Dear colleague,

When levels near the Fermi energy are given fractional occupations, the sum of occupied matrix elements of $dH/d\lambda$ is the derivative of a free energy $F=E-\sigma S$ at fixed electron number. The derivative of $E$ contains one more term, $\sigma\,dS/d\lambda$. Below I derive both statements and then work them out for a dimerising chain.

\section*{Premises and conventions}

Let $\lambda$ be a real parameter, such as an atomic displacement. The Hamiltonian $H(\lambda)$ is a finite Hermitian matrix in an orthonormal basis, its entries are real-analytic functions of $\lambda$, and they do not depend on the occupations. The states are column vectors with
\begin{equation}
H|\psi_n\rangle=e_n|\psi_n\rangle,\qquad \langle\psi_m|\psi_n\rangle=\delta_{mn}.
\end{equation}
The index $n$ counts spin orbitals, so a filled state has occupation 1. A prime on $e_n$, $f_n$, $x_n$, $\mu$ or $H$ means $d/d\lambda$.

The smearing width $\sigma>0$ is an energy and stays fixed. The smearing function $\delta(t)$, written with one argument and no indices, is a real continuous function. It satisfies $\int_{-\infty}^{\infty}\delta(t)\,dt=1$, and both $|\delta(t)|$ and $|t\,\delta(t)|$ have finite integrals. It need not be positive. The occupations are
\begin{equation}
f_n=f(x_n),\qquad x_n=\frac{\mu-e_n}{\sigma},\qquad f(x)=\int_{-\infty}^{x}\delta(t)\,dt ,
\label{occ}
\end{equation}
and the chemical potential $\mu$ is set by the fixed electron number
\begin{equation}
N=\sum_n f(x_n).
\label{number}
\end{equation}
The energy, the dimensionless entropy and the free energy are
\begin{equation}
E=\sum_n f_n e_n,\qquad S=\sum_n s(x_n),\qquad F=E-\sigma S .
\label{defs}
\end{equation}
The function $s$ is still open; a condition on $F$ will determine it.

The last premise is $\sum_n\delta(x_n)\neq0$ at the $\lambda$ considered. The right side of \eqref{number} then has a nonzero derivative with respect to $\mu$, and the implicit function theorem makes $\mu(\lambda)$ differentiable. Differentiating \eqref{number} at fixed $N$ gives
\begin{equation}
0=\sum_n\delta(x_n)\,x_n'=\sum_n\delta(x_n)\,\frac{\mu'-e_n'}{\sigma}
\quad\Longrightarrow\quad
\mu'=\frac{\sum_n\delta(x_n)\,e_n'}{\sum_n\delta(x_n)} .
\label{muprime}
\end{equation}

\section*{Step 1: the derivative of a level}

By Rellich's theorem, a Hermitian matrix that is real-analytic in one real parameter has eigenvalues and orthonormal eigenvectors that can be chosen analytic in it, also through level crossings. With this choice, differentiate $e_n=\langle\psi_n|H|\psi_n\rangle$:
\begin{equation}
e_n'=\langle\psi_n|H'|\psi_n\rangle
+e_n\left(\langle\psi_n'|\psi_n\rangle+\langle\psi_n|\psi_n'\rangle\right)
=\langle\psi_n|H'|\psi_n\rangle .
\label{hf}
\end{equation}
The bracket vanishes because it is the derivative of $\langle\psi_n|\psi_n\rangle=1$.

If several states share one eigenvalue, they also share one occupation $f$. Their joint contribution to $\sum_n f_n\langle\psi_n|H'|\psi_n\rangle$ is $f\,\mathrm{tr}(PH')$, where $P$ projects on the degenerate space. This trace does not depend on the basis chosen in that space, so you may evaluate the sum with whichever orthonormal eigenvectors a diagonalisation returns.

\section*{Step 2: the entropy that makes $F$ stationary}

Treat the arguments of $f$ and $s$ for a moment as free variables $y_n$, and hold the levels fixed:
\begin{equation}
\mathcal F(y,e)=\sum_n\left[e_n f(y_n)-\sigma s(y_n)\right].
\end{equation}
We want a small transfer of occupation to cost the same free energy $\mu$ per electron in every state. In terms of $y_n$ this condition reads
\begin{equation}
\left.\frac{\partial\mathcal F}{\partial y_n}\right|_{y_n=x_n}
=e_n\,\delta(x_n)-\sigma\,\frac{ds}{dx}(x_n)=\mu\,\delta(x_n).
\label{stat}
\end{equation}
Where $\delta(x_n)\neq0$, division by $\partial f_n/\partial y_n=\delta(x_n)$ turns it into $\partial F/\partial f_n=\mu$. Solving \eqref{stat} for the derivative of $s$ and using $\mu-e_n=\sigma x_n$ gives
\begin{equation}
\frac{ds}{dx}=-x\,\delta(x).
\label{ds}
\end{equation}
An empty state shall contribute no entropy, so $s(x)\to0$ as $x\to-\infty$. Integration then yields
\begin{equation}
s(x)=-\int_{-\infty}^{x}t\,\delta(t)\,dt .
\label{s}
\end{equation}
The integral converges because $|t\,\delta(t)|$ has a finite integral.

Three smearing functions show what \eqref{occ} and \eqref{s} give. The Fermi--Dirac choice is
\begin{equation}
\delta=\frac{1}{4\cosh^2(x/2)},\quad f=\frac{1}{1+e^{-x}},\quad s=-f\ln f-(1-f)\ln(1-f).
\end{equation}
Here $\ln[f/(1-f)]=x$, so $ds/dx=-x\,df/dx$, as \eqref{ds} demands. The Gaussian choice is
\begin{equation}
\delta=\frac{e^{-x^2}}{\sqrt\pi},\quad f=\frac{1+\mathrm{erf}\,x}{2},\quad s=\frac{e^{-x^2}}{2\sqrt\pi}.
\label{gauss}
\end{equation}
The first-order Methfessel--Paxton choice is
\begin{equation}
\delta=\left(\frac32-x^2\right)\frac{e^{-x^2}}{\sqrt\pi},\quad
f=\frac{1+\mathrm{erf}\,x}{2}+\frac{x\,e^{-x^2}}{2\sqrt\pi},\quad
s=\frac{(1-2x^2)\,e^{-x^2}}{4\sqrt\pi}.
\end{equation}
This last $\delta$ changes sign at $x^2=3/2$. Its $f$ therefore rises and falls, and $s$ cannot be written throughout as a single-valued function of $f$. That is why I vary $y_n$ instead of $f_n$: the argument needs no inversion of $f(x)$.

\section*{Step 3: the force from $F$}

Now let $\lambda$ change along the physical path, on which $y_n=x_n(\lambda)$. The chain rule gives
\begin{equation}
\frac{dF}{d\lambda}
=\sum_n\frac{\partial\mathcal F}{\partial e_n}\,e_n'
+\sum_n\frac{\partial\mathcal F}{\partial y_n}\,x_n'
=\sum_n f_n e_n'+\mu\sum_n\delta(x_n)\,x_n' ,
\end{equation}
where \eqref{stat} was used in the second sum. That sum equals $\mu\,dN/d\lambda$, because $f_n'=\delta(x_n)x_n'$. At fixed $N$ it vanishes, and with \eqref{hf}
\begin{equation}
\boxed{\;\frac{dF}{d\lambda}=\sum_n f_n\,\langle\psi_n|\frac{dH}{d\lambda}|\psi_n\rangle\;}
\label{force}
\end{equation}
The force is $-dF/d\lambda$. No derivative of an occupation, of $\mu$ or of an eigenvector is needed. Integrating \eqref{force} between two values of $\lambda$ gives the difference of $F$, so this is the energy surface on which the forces do their work.

\section*{Step 4: the extra term in $dE/d\lambda$}

Differentiate $E=\sum_n f_ne_n$ directly:
\begin{equation}
\frac{dE}{d\lambda}=\sum_n f_n e_n'+\sum_n e_n f_n' .
\end{equation}
In the second sum put $e_n=\mu-\sigma x_n$ and $f_n'=\delta(x_n)x_n'$. The part with $\mu$ drops out at fixed $N$, and \eqref{ds} handles the rest:
\begin{equation}
\sum_n e_n f_n'=-\sigma\sum_n x_n\,\delta(x_n)\,x_n'
=\sigma\sum_n\frac{ds}{dx}(x_n)\,x_n'=\sigma\,\frac{dS}{d\lambda}.
\end{equation}
Hence
\begin{equation}
\boxed{\;\frac{dE}{d\lambda}=\sum_n f_n\,\langle\psi_n|\frac{dH}{d\lambda}|\psi_n\rangle+\sigma\,\frac{dS}{d\lambda}\;}
\label{energy}
\end{equation}
Subtracting $\sigma\,dS/d\lambda$ on both sides returns \eqref{force}. To evaluate the extra term from the levels, insert $\sigma x_n'=\mu'-e_n'$:
\begin{equation}
\sigma\,\frac{dS}{d\lambda}=\sum_n x_n\,\delta(x_n)\,(e_n'-\mu'),
\label{extra}
\end{equation}
with $\mu'$ from \eqref{muprime}.

\section*{The half-filled dimerising chain}

Take a ring of $M$ cells, each with one site A and one site B, and one orbital per site. All B atoms move by $u>0$ towards the A atom of their own cell. The bond inside the cell shortens by $u$ and the bond between cells lengthens by $u$. In the model the corresponding hopping matrix elements are $-t(1+d)$ and $-t(1-d)$, with $t>0$, $g>0$ and
\begin{equation}
d=\frac{g\,u}{t},\qquad 0<d<1 .
\end{equation}
The site energies are zero. The model contains the electrons alone, with no repulsion between the atoms.

For Bloch states with phase $e^{ik}$ per cell and $k=2\pi j/M$, $j=0,\dots,M-1$, the Hamiltonian splits into blocks
\begin{equation}
H_k=-t\begin{pmatrix}0&h_k\\ h_k^*&0\end{pmatrix},\qquad h_k=(1+d)+(1-d)\,e^{-ik}.
\end{equation}
Its square is $t^2|h_k|^2$ times the unit matrix, and
\begin{equation}
|h_k|^2=2+2d^2+2(1-d^2)\cos k=4\cos^2\frac k2+4d^2\sin^2\frac k2 .
\end{equation}
Since $H_k$ has zero trace, its levels are $\pm\omega_k$ with
\begin{equation}
\omega_k=t\,w_k,\qquad w_k=2\sqrt{\cos^2\frac k2+d^2\sin^2\frac k2}.
\end{equation}

The matrix elements of $dH/du$ follow from the projectors $P_\pm=\frac12(1\pm H_k/\omega_k)$ on the two states. The trace of $dH_k/du$ is zero, so
\begin{equation}
\mathrm{tr}\left(P_\pm\frac{dH_k}{du}\right)
=\pm\frac{1}{4\omega_k}\frac{d}{du}\,\mathrm{tr}\,H_k^2
=\pm\frac{d\omega_k}{du},\qquad
\frac{d\omega_k}{du}=\frac{4\,g\,d\,\sin^2(k/2)}{w_k},
\end{equation}
because $\mathrm{tr}\,H_k^2=2\omega_k^2$.

Choose the Gaussian smearing \eqref{gauss}. It is even, so $f(-x)+f(x)=1$. At $\mu=0$ each pair $\pm\omega_k$ then holds one electron per spin, and the ring holds $N=2M$ electrons: half filling. Since this $\delta$ is positive, $N$ increases strictly with $\mu$, and $\mu=0$ is the one solution for every $u$.

Inserting the occupations and the matrix elements in \eqref{force}, with a factor 2 for spin, gives
\begin{equation}
\frac{dF}{du}=2\sum_k\frac{d\omega_k}{du}\left[f\!\left(-\frac{\omega_k}{\sigma}\right)-f\!\left(\frac{\omega_k}{\sigma}\right)\right]
=-2\sum_k\frac{d\omega_k}{du}\,\mathrm{erf}\frac{\omega_k}{\sigma}.
\label{chainF}
\end{equation}
The entropy is $S=(2/\sqrt\pi)\sum_k e^{-\omega_k^2/\sigma^2}$, so
\begin{equation}
\sigma\,\frac{dS}{du}=-\frac{4}{\sqrt\pi}\sum_k\frac{\omega_k}{\sigma}\,e^{-\omega_k^2/\sigma^2}\,\frac{d\omega_k}{du}.
\label{chainS}
\end{equation}
You can check \eqref{chainF} without the theorem. From \eqref{defs},
\begin{equation}
F=-2\sum_k\left[\omega_k\,\mathrm{erf}\frac{\omega_k}{\sigma}+\frac{\sigma}{\sqrt\pi}\,e^{-\omega_k^2/\sigma^2}\right].
\end{equation}
Differentiating the error function produces $(2\omega_k/\sigma\sqrt\pi)\,e^{-\omega_k^2/\sigma^2}$ inside the bracket, and differentiating the exponential produces the same term with a minus sign. They cancel, and \eqref{chainF} remains.

For $k\neq0$ both $d\omega_k/du$ and $\mathrm{erf}(\omega_k/\sigma)$ are positive. The electronic force $-dF/du$ therefore drives the dimerisation further. The term $-\sigma\,dS/du$ is positive too, so $-dE/du$ overstates this force.

\section*{Numbers}

For the model chain I assume $t=2.5$ eV and $g=4$ eV/\AA. The ring has $M=40$ cells, the displacement is $u=0.03$ \AA, and the smearing width is $\sigma=0.3$ eV. Then $d=0.0480$. The difference quotients below use the values of $F$ and $E$ at $u\pm0.0001$ \AA, with $N$ fixed. All entries are per cell.

\begin{center}
\begin{tabular}{ll}
quantity & value (eV/\AA)\\ \hline
$-dF/du$, Hellmann--Feynman sum \eqref{chainF} & 1.574\\
$-dF/du$, difference quotient of $F$ & 1.574\\
$-\sigma\,dS/du$, from \eqref{chainS} & 0.2595\\
$-dE/du$, difference quotient of $E$ & 1.833
\end{tabular}
\end{center}

The first two lines agree to better than one part in 10000. The fourth line equals the sum of the first and third to the same accuracy. If you took the slope of $E$ for the force in this model, you would overestimate the force by 16.5 percent; the slope of $F$ gives the Hellmann--Feynman force.

The two slopes coincide at small smearing widths and separate as $\sigma$ grows: $-dF/du$ falls steadily, while $-dE/du$ first rises and then falls, staying above it. Both are plotted per cell against $\sigma$, from \eqref{chainF} and \eqref{chainS}, for the same ring of 40 cells at fixed $u=0.03$ \AA, with $t=2.5$ eV and $g=4$ eV/\AA. The vertical distance between the curves is the extra term $-\sigma\,dS/du$.

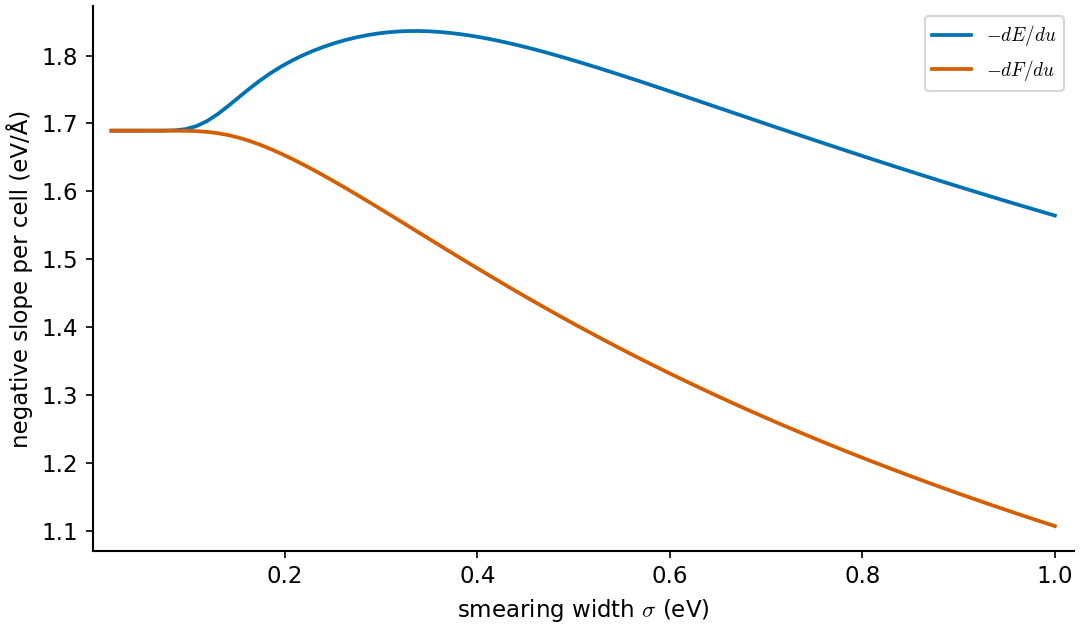

